# Residual stress birefringence from the cooling rate of a blank

**Student:** A finished blank has one uniform temperature and nothing presses on it. Where can stress birefringence come from?

**Lecturer:** From the temperature differences that were present when the glass became elastic. The derivation uses these premises:

- The blank is a long, homogeneous, isotropic circular cylinder of radius $R$, with coordinates $r,\varphi,z$. Fields depend on $r$ alone, apart from a displacement along $z$.
- Heat flows radially without internal sources, and the thermal diffusivity $D$ is constant. While the glass freezes, every point cools at the same rate $q=-\partial T/\partial t>0$.
- At one instant $t_f$ the whole section changes from a stress-free state to a linear elastic one. From then on the expansion coefficient $\alpha$, Young modulus $E$ and Poisson ratio $\nu$ are constants, with $0<\nu<1/2$.
- Strains are small, tension is positive, and no external load acts. We stay far enough from the ends for plane cross-sections to remain plane, so the axial strain $\varepsilon_z=e$ is uniform.

## Problem 1: The temperature profile

*Find $T(r,t)$ during uniform cooling, and the temperature difference between axis and surface.*

**Solution.**

**Lecturer:** Put $\partial T/\partial t=-q$ into the heat equation:

$$\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right)=-q .$$

One integration gives $r\,\partial T/\partial r=-qr^2/(2D)+c$. A finite gradient on the axis requires $c=0$. A second integration, with surface temperature $T_s(t)$, gives

$$T(r,t)=T_s(t)+\frac{q\,(R^2-r^2)}{4D},\qquad \Delta T=T(0,t)-T(R,t)=\frac{qR^2}{4D}.$$

**Student:** You never said how the furnace takes heat from the surface. Shouldn't a heat transfer coefficient appear?

**Lecturer:** The surface exchange determines what furnace temperature produces the prescribed $T_s(t)$, which falls at the rate $q$. Once that rate is prescribed, the heat equation and the finite gradient on the axis fix the shape of the profile.

**Student:** Then does it matter which instant we call $t_f$?

**Lecturer:** Not within the period of uniform cooling. The difference $T(r,t)-T_s(t)$ contains no time, so each choice of $t_f$ in that period freezes the same profile.

## Problem 2: The strain that remains after equalisation

*The blank finally reaches the uniform temperature $T_0$. Find the temperature change of each point since freezing, and identify the part that can cause stress.*

**Solution.**

**Lecturer:** Write $\theta(r)=T_0-T(r,t_f)$. Problem 1 gives

$$\theta(r)=\theta_0+\frac{q r^2}{4D},\qquad \theta_0=T_0-T(0,t_f).$$

An element free of its neighbours would acquire the strain $\alpha\theta(r)$ in every direction. The constant part $\alpha\theta_0$ fits together without stress: the radial displacement $\alpha\theta_0 r$ and the axial displacement $\alpha\theta_0 z$ produce it throughout the body. The part $\alpha q r^2/(4D)$ varies with position and remains to be examined.

**Student:** This looks backwards. The gradient was there while the glass was stress-free, and now that it has gone you expect stress?

**Lecturer:** The stress-free state is the reference for elastic strain. At $t_f$ the elements fitted together with the axis hotter than the surface. On the way to $T_0$ the axis has to lose $\Delta T$ more than the surface, so it tries to shrink more.

**Student:** So the stress builds up as soon as the glass is elastic?

**Lecturer:** Follow $\theta$ in time. As long as the blank keeps cooling at the same uniform rate, every point has lost the same temperature since $t_f$. The change is uniform and the stress stays zero. The stress develops when the gradient relaxes.

## Problem 3: The difference of the in-plane stresses

*Find $S(r)=\sigma_\varphi-\sigma_r$ in the equalised blank.*

**Solution.**

**Lecturer:** With radial displacement $u(r)$, the strains are $\varepsilon_r=u'$ and $\varepsilon_\varphi=u/r$, where a prime means $d/dr$. Differentiating $u/r$ gives the compatibility condition, and Hooke's law supplies the strain difference:

$$\varepsilon_\varphi'=\frac{\varepsilon_r-\varepsilon_\varphi}{r}=-\frac{(1+\nu)S}{E\,r}. \tag{1}$$

Radial equilibrium reads

$$\sigma_r'=\frac{S}{r}. \tag{2}$$

Hooke's law for the axial direction gives

$$\sigma_z=E(e-\alpha\theta)+\nu(\sigma_r+\sigma_\varphi). \tag{3}$$

Insert this into $\varepsilon_\varphi=[\sigma_\varphi-\nu(\sigma_r+\sigma_z)]/E+\alpha\theta$:

$$\varepsilon_\varphi=\frac{1+\nu}{E}\left[(1-\nu)\sigma_\varphi-\nu\sigma_r\right]+(1+\nu)\alpha\theta-\nu e .$$

Differentiate, use (1), and divide by $(1+\nu)/E$:

$$(1-\nu)\sigma_\varphi'-\nu\sigma_r'+E\alpha\theta'=-\frac{S}{r}.$$

From (2), $\sigma_\varphi'=S'+S/r$. Collecting terms gives

$$S'+\frac{2S}{r}=-\frac{E\alpha}{1-\nu}\,\theta'
\quad\Longrightarrow\quad
(r^2S)'=-\frac{E\alpha}{1-\nu}\,r^2\theta'. \tag{4}$$

The stresses are finite on the axis, so $r^2S$ vanishes there. With $\theta'=qr/(2D)$,

$$S(r)=-\frac{E\alpha}{(1-\nu)r^2}\int_0^r \frac{q\,s^3}{2D}\,ds
=-\frac{\alpha E q\,r^2}{8D(1-\nu)}. \tag{5}$$

**Student:** The outer surface is free, and you haven't used that. How can the answer be complete?

**Lecturer:** Equation (4) is of first order in $S$, and finiteness on the axis fixes its one constant. The free surface sets the level of $\sigma_r$, which cancels in the difference.

**Student:** And the unknown axial strain $e$?

**Lecturer:** It is uniform, so it vanished on differentiation. Stretching the cylinder along its axis leaves $S$ unchanged.

## Problem 4: The separate stresses

*Find $\sigma_r$, $\sigma_\varphi$ and $\sigma_z$, and check the balance of forces.*

**Solution.**

**Lecturer:** Abbreviate $k=\alpha Eq/[8D(1-\nu)]$, so that $S=-kr^2$. Equation (2) becomes $\sigma_r'=-kr$. The free surface demands $\sigma_r(R)=0$, hence

$$\sigma_r=\frac{k}{2}(R^2-r^2),\qquad
\sigma_\varphi=\sigma_r+S=\frac{k}{2}(R^2-3r^2).$$

For the axial stress, note that $E\alpha q/(4D)=2(1-\nu)k$. Equation (3) then has the form

$$\sigma_z=c-2(1-\nu)kr^2-2\nu kr^2=c-2kr^2 .$$

The net axial force is zero, so $\int_0^R\sigma_z\,r\,dr=0$. This gives $c=kR^2$ and

$$\sigma_z=k(R^2-2r^2).$$

**Student:** Convince me that the signs are right.

**Lecturer:** On the axis all three stresses are positive. The core tried to shrink more and is held back, so it is in tension. At the surface $\sigma_\varphi=\sigma_z=-kR^2$, which is compression.

Now cut the cylinder in thought along a plane through its axis. The force across that plane, per unit length and for one half of the diameter, is

$$\int_0^R\sigma_\varphi\,dr=\frac{k}{2}\left(R^3-R^3\right)=0 .$$

Tension inside and compression outside balance, as they must without an external load.

Where between axis and surface does each stress change from tension to compression? The plot shows the three stresses of the equalised long blank in units of $kR^2$ against $r/R$, so no parameter has to be chosen. The curve of $\sigma_\varphi$ crosses zero at $r/R$ = 0.577 and that of $\sigma_z$ at 0.707, while $\sigma_r$ stays tensile inside the blank and vanishes at the free surface.

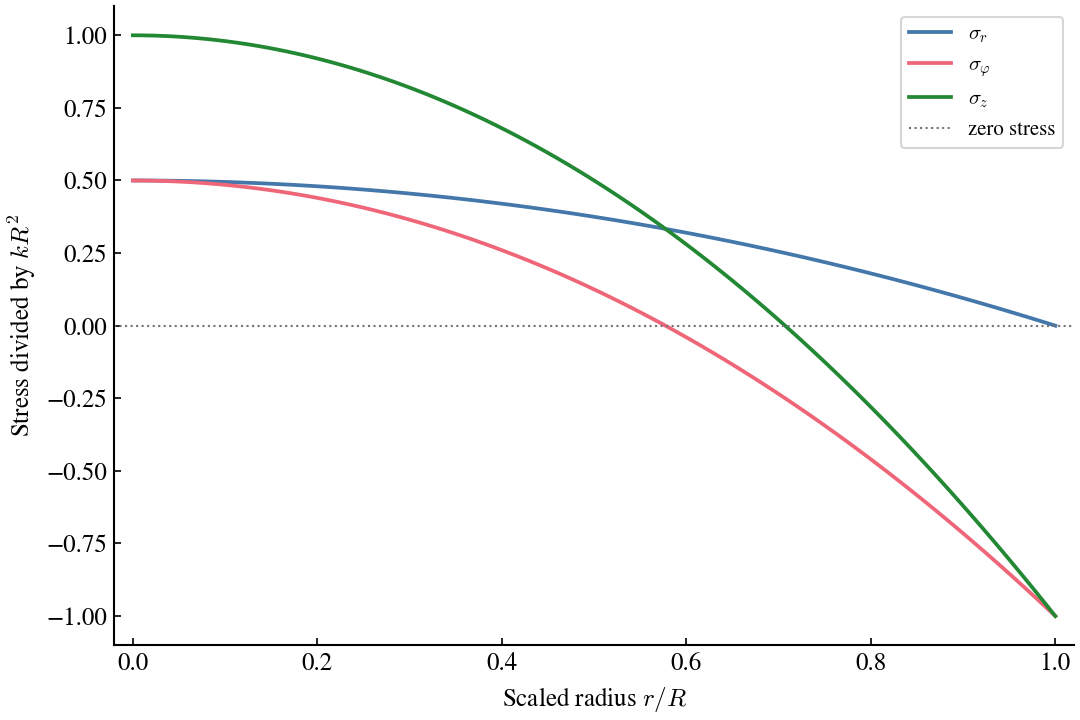

## Problem 5: From stress to birefringence

*Light travels parallel to the axis. Find the difference between the indices for polarisation along $\varphi$ and along $r$.*

**Solution.**

**Lecturer:** To first order in stress, an isotropic glass of unstressed index $n_0$ obeys

$$n_\varphi=n_0+C_1\sigma_\varphi+C_2(\sigma_r+\sigma_z),\qquad
n_r=n_0+C_1\sigma_r+C_2(\sigma_\varphi+\sigma_z).$$

Define the stress-optic coefficient as the positive number $C=|C_1-C_2|$. Subtraction gives $n_\varphi-n_r=(C_1-C_2)S$, and with (5)

$$\boxed{\;|\Delta n|(r)=\frac{C\,\alpha E\,q\,r^2}{8D(1-\nu)}\;} \tag{6}$$

**Student:** On the axis the stresses are all tensile, yet your formula gives zero there.

**Lecturer:** On the axis $\sigma_r=\sigma_\varphi=kR^2/2$. The two polarisations see the same in-plane stress. The axial stress $\sigma_z$ enters both indices with the same coefficient $C_2$ and cancels at every radius.

**Student:** The formula has $r$ but not $R$. Does a larger blank cost nothing?

**Lecturer:** At a fixed $r$ and a fixed $q$, the radius $R$ drops out. At the surface, $r=R$, and Problem 1 turns (6) into

$$|\Delta n|(R)=\frac{C\alpha E\,\Delta T}{2(1-\nu)} .$$

The surface value follows the frozen temperature difference, which grows as $R^2$. If the radius doubles, the rate must fall to one quarter to keep the surface value unchanged.

## Problem 6: A thin slice cut from the blank

*After equalisation a thin slice is cut perpendicular to the axis. The cutting adds no stress of its own. Take the average of $\sigma_z$ through the thickness as zero, and find the average birefringence along an axial ray.*

**Solution.**

**Student:** Why would cutting change anything? The frozen strain is still there.

**Lecturer:** The strain $\alpha\theta(r)$ stays, but the neighbouring glass no longer holds the slice along $z$. Let all symbols now denote averages through the thickness.

The shear stress $\sigma_{rz}$ vanishes on the free faces, so it drops out of the averaged radial equilibrium, and (2) still holds. Compatibility (1) holds too. Hooke's law with $\sigma_z=0$ is

$$\varepsilon_\varphi=\frac{\sigma_\varphi-\nu\sigma_r}{E}+\alpha\theta .$$

Differentiate, use (1), and multiply by $E$:

$$\sigma_\varphi'-\nu\sigma_r'+E\alpha\theta'=-\frac{(1+\nu)S}{r}.$$

Insert $\sigma_r'=S/r$ and $\sigma_\varphi'=S'+S/r$:

$$S'+\frac{2S}{r}=-E\alpha\theta' .$$

This is (4) without the divisor $1-\nu$. To first order in stress, the average birefringence is therefore

$$|\Delta n|_{\text{slice}}=\frac{C\alpha E\,q\,r^2}{8D}=(1-\nu)\,|\Delta n| . \tag{7}$$

**Student:** So the same glass gives two readings, before and after cutting?

**Lecturer:** Yes. Since $0<\nu<1/2$, the slice gives the smaller one. A cooling rate derived from (6) for the long blank also satisfies the same limit per unit path in the slice.

## Problem 7: A borosilicate crown blank for i-line lenses

*A model blank of borosilicate crown has a radius of 100 mm. It cools uniformly by 1 K in every 3600 s while it freezes. The assumed material parameters are $C$ = 3 × 10⁻¹² Pa$^{-1}$ at the i-line, $\alpha$ = 8 × 10⁻⁶ K$^{-1}$, $E$ = 80 GPa, $\nu$ = 0.2 and $D$ = 5 × 10⁻⁷ m$^2$/s. The vacuum wavelength is set to 365 nm.*

*Find the frozen temperature difference, the surface stress, and the retardance at $r$ = 80 mm over an axial path of $L$ = 10 mm far from the ends. Which cooling rate meets a retardance limit of 2 nm at that radius and over that path?*

**Solution.**

**Lecturer:** Start with the temperature difference between axis and surface:

$$\Delta T=\frac{qR^2}{4D},$$

which is 1.39 K. After equalisation, the compressive stress at the surface has the magnitude

$$kR^2=\frac{\alpha E q R^2}{8D(1-\nu)},$$

which is 0.556 MPa.

**Student:** The lens maker asks for nanometres, not megapascals.

**Lecturer:** Equation (6) at the stated radius gives $|\Delta n|$ = 1.07 × 10⁻⁶. The birefringence is uniform along the path, so the retardance is

$$\Gamma=|\Delta n|\,L,$$

which is 10.7 nm. Divided by the wavelength, it is 0.0292 of a wave.

**Student:** That is above the limit. Can't I anneal to the same final temperature and hold it there longer?

**Lecturer:** Holding the elastic blank at $T_0$ changes nothing in $\theta(r)$, because $\theta$ compares the final uniform temperature with the profile at $t_f$. In this model the rate during freezing has to change. Solve $\Gamma=\Gamma_{\max}$ for it:

$$q_{\max}=\frac{8D(1-\nu)\,\Gamma_{\max}}{C\alpha E\,r^2L}.$$

The result is 0.188 K in every 3600 s, slower than the original schedule.

**Student:** And if the limit applies to a lens disc cut from the blank?

**Lecturer:** Take a slice as thick as the path $L$ and apply the premise of Problem 6. At the original rate, (7) gives a retardance of 8.53 nm, which still exceeds the limit. The permitted rate rises by the factor $1/(1-\nu)$, to 0.234 K in every 3600 s. Both rates belong to the model blank with the assumed parameters.